Magnetic dead-layer thickness of an interdiffused interface

THE RESULT UNDER COMMENT

A magnet fills x < 0 and a nonmagnetic metal fills x > 0 before they mix. After mixing, the fraction of magnetic alloy is c(x) = ½ erfc(x/w). The magnetization is Ms (c − c₀)/(1 − c₀) where c > c₀, and zero where c ≤ c₀. The moment lost by mixing then equals that of a layer of unmixed magnet of thickness

td = w exp(−x₀²/w²) / [2√π (1 − c₀)], with erfc(x₀/w) = 2c₀.

The comments below supply the premises and the steps.

Comment 1. Beside "fraction of magnetic alloy": what is being counted

The magnetic alloy is treated as one species and the metal as the other. Both have the same volume per atom, and this volume does not change on mixing. Thus c is both an atomic and a volume fraction, with c = 1 in the unmixed magnet and c = 0 in the unmixed metal. All quantities depend on x alone, the coordinate normal to the interface.

Ms is the magnetization at c = 1. The linear law with threshold c₀, where 0 < c₀ < 1, is a premise about magnetization, that is, moment per volume. It is not a law for the moment per magnetic atom, which would need a further factor c. Magnetization is taken along one common direction and at one fixed measuring temperature. Write

m(x) = M(x)/Ms = (c − c₀)/(1 − c₀) for c > c₀, and m = 0 otherwise.

Comment 2. Beside "½ erfc(x/w)": where the profile comes from

Let the interface be abrupt at time t = 0, let both sides extend without limit, and let the interdiffusion coefficient D be independent of composition and time. Then ∂c/∂t = D ∂²c/∂x². Try c = ½ erfc(x/w) with w depending on t. Since the derivative of erfc(z) is −(2/√π) exp(−z²),

∂c/∂x = −exp(−x²/w²)/(w√π),
∂²c/∂x² = 2x exp(−x²/w²)/(w³√π),
∂c/∂t = (dw/dt) x exp(−x²/w²)/(w²√π).

The equation holds for every x if w dw/dt = 2D. With w = 0 at t = 0 this gives w² = 4Dt, so

w = 2√(Dt).

As t → 0 the profile tends to 1 for x < 0 and to 0 for x > 0, which is the required initial state.

Comment 3. Beside "lost by mixing": lost compared with what

The reference is the same material before mixing: magnetization Ms for x < 0 and zero for x > 0. The plane x = 0 is the right one because it conserves magnetic alloy. From erfc(−z) = 2 − erfc(z) follows 1 − c(−x) = c(x). Hence the alloy missing on the left equals the alloy found on the right:

∫ from −∞ to 0 of (1 − c) dx = ∫ from 0 to ∞ of c dx = w/(2√π).

The dead-layer thickness is the difference of the two moments per area, divided by Ms:

td = ∫ from −∞ to 0 of (1 − m) dx − ∫ from 0 to ∞ of m dx.

One could instead compare with a diluted magnet whose magnetization is Ms c everywhere. By the conservation just shown, that reference has the same total moment as the abrupt one, so td is unchanged.

Comment 4. Beside "erfc(x₀/w) = 2c₀": the edge of the magnetic region

The function erfc falls strictly and continuously from 2 to 0 as its argument runs from −∞ to ∞. Since 2c₀ lies between 0 and 2, there is one solution x₀, and c > c₀ holds exactly for x < x₀. If c₀ < ½ the edge lies on the metal side, x₀ > 0. If c₀ > ½ it lies on the magnet side, x₀ < 0. The position x₀ marks where magnetization ends; it is not the dead-layer thickness.

Comment 5. Before the integral: turning two areas into one

Integrate each part of td by parts, first between finite limits −A and B, with −A < x₀ and B > x₀, both A and B positive:

∫ from −A to 0 of (1 − m) dx = A[1 − m(−A)] + ∫ from −A to 0 of x m′ dx,
∫ from 0 to B of m dx = B m(B) − ∫ from 0 to B of x m′ dx.

This is allowed although m has a kink at x₀: m is continuous there, and it is differentiable on either side, so the boundary terms at the kink cancel.

The term B m(B) is zero because B > x₀. For the other boundary term, 1 − m = (1 − c)/(1 − c₀) gives

A[1 − m(−A)] = A erfc(A/w)/[2(1 − c₀)].

For z > 0, the integral of exp(−y²) from z to ∞ is at most the integral of (y/z) exp(−y²), which is exp(−z²)/(2z). Hence erfc(z) ≤ exp(−z²)/(z√π), and the boundary term is at most w exp(−A²/w²)/[2√π(1 − c₀)]. It vanishes as A → ∞. Subtracting the two lines leaves

td = ∫ from −∞ to ∞ of x m′(x) dx.

The weight −m′ is nonnegative and integrates to 1. So −td is the mean position at which magnetization is lost, and an abrupt magnetic edge at x = −td would carry the same moment.

Comment 6. The integral itself

For x > x₀ we have m′ = 0. For x < x₀,

m′ = c′/(1 − c₀) = −exp(−x²/w²)/[w√π(1 − c₀)].

Therefore

td = −1/[w√π(1 − c₀)] × ∫ from −∞ to x₀ of x exp(−x²/w²) dx.

An antiderivative of the integrand is −(w²/2) exp(−x²/w²), which vanishes at −∞. The integral is thus −(w²/2) exp(−x₀²/w²), and

td = w exp(−x₀²/w²)/[2√π(1 − c₀)].

No assumption about the sign of x₀ entered, so the formula holds for every c₀ between 0 and 1.

Comment 7. Beside the exponential: loss on one side, gain on the other

For c₀ ≤ ½ the whole region x < 0 is magnetic. The thickness lost there is

L = ∫ from −∞ to 0 of (1 − c)/(1 − c₀) dx = w/[2√π(1 − c₀)].

Since L − td is by definition the equivalent thickness G gained on the metal side,

G = ∫ from 0 to x₀ of m dx = L[1 − exp(−x₀²/w²)].

The exponential is therefore the fraction of the loss in the magnet that magnetization beyond x = 0 does not restore. A positive dead layer and a magnetic region reaching past the original interface are compatible.

Comment 8. Beside c₀: limits and sensitivity

As c₀ → 0, x₀/w → ∞ and td → 0: linear dilution without a threshold costs no moment. At c₀ = ½, x₀ = 0 and td = w/√π.

For the slope at fixed w, put u = x₀/w. Differentiating erfc(u) = 2c₀ gives du/dc₀ = −√π exp(u²), so the derivative of exp(−u²) with respect to c₀ is 2√π u. The product rule then yields

∂td/∂c₀ = (x₀ + td)/(1 − c₀).

This is positive. By Comment 5, −td is a mean of positions that all lie at or below x₀ and do not all coincide with it, hence −td < x₀. A higher threshold at fixed w therefore gives a thicker dead layer. The same inequality shows that td grows without bound as c₀ → 1, because then x₀ → −∞.

At fixed c₀, x₀/w is fixed and td is proportional to w, hence to √(Dt). Doubling td at constant D takes four times the annealing time.

Comment 9. Beside "both sides extend without limit": a layer of finite thickness

Let the magnet have nominal thickness d, and let its other face, at x = −d, be abrupt, impermeable and free of magnetic loss. The metal still extends without limit. For x > −d the profile becomes

c = ½ erfc(x/w) − ½ erfc((x + 2d)/w).

Each term solves the diffusion equation. The second is the first shifted in x, with its sign reversed. The slope is −[exp(−x²/w²) − exp(−(x + 2d)²/w²)]/(w√π), which vanishes at x = −d, so no alloy crosses that face. As t → 0 the profile is 1 for −d < x < 0 and 0 for x > 0. For x > −d the slope is negative, because (x + 2d)² − x² = 4d(x + d) > 0, so c falls from erf(d/w) at x = −d towards 0. If erf(d/w) > c₀, so that part of the layer stays magnetic, the moment deficit of this layer is d minus the integral of m from −d to the new edge where c = c₀. The illustration compares it with td.

Comment 10. Numerical illustration: a CoFeB/Ta-type interface after an anneal

Consider a model magnet/metal couple of the CoFeB/Ta kind, annealed at 300 °C, or 573.15 K, for 3600 s. Its interdiffusion coefficient is D = D₀ exp[−Ea/(kB T)], with assumed D₀ = 10⁻⁷ m²/s and assumed Ea = 1.8 eV. The magnetic threshold is assumed to be c₀ = 0.3, and the unmixed magnetization is assumed to be Ms = 1.2 × 10⁶ A/m. The results belong to this model.

Diffusion: D = 1.49 × 10⁻²³ m²/s, so w = 2√(Dt) = 0.463 nm.

Magnetic edge: erfc(x₀/w) = 2c₀ gives x₀/w = 0.371 and x₀ = 0.172 nm, on the metal side.

Balance: the magnet side loses L = 0.186 nm, and the metal side gives back G = 0.0240 nm.

Dead layer: td = 0.163 nm.

Missing moment per area: Ms td = 1.95 × 10⁻⁴ A, where 1 A is 1 A m² per m².

Magnetization reaches past the original interface at x = 0 and ends at x₀, where c falls to c₀, yet the abrupt edge that carries the same moment lies on the magnet side, at x = −td. The curves are the alloy fraction c and the magnetization m = M/Ms after the anneal, for w = 0.463 nm and c₀ = 0.3.

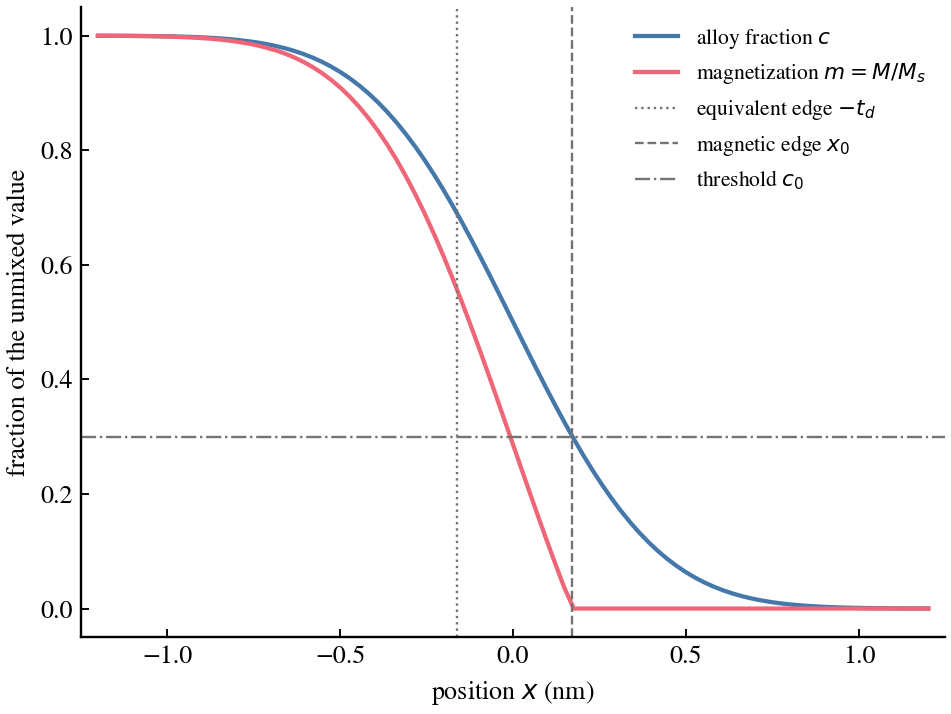

Sensitivity: to first order, raising c₀ by 1/100 at fixed w adds 4.77 pm to td.

For a magnet of nominal thickness d = 1.5 nm, the deficit computed from the finite-layer profile of Comment 9 differs from td by a relative amount below 10⁻⁶. To that accuracy in the deficit, the remaining moment per area is Ms(d − td) = 0.00160 A, and the magnetically equivalent thickness is d − td = 1.34 nm.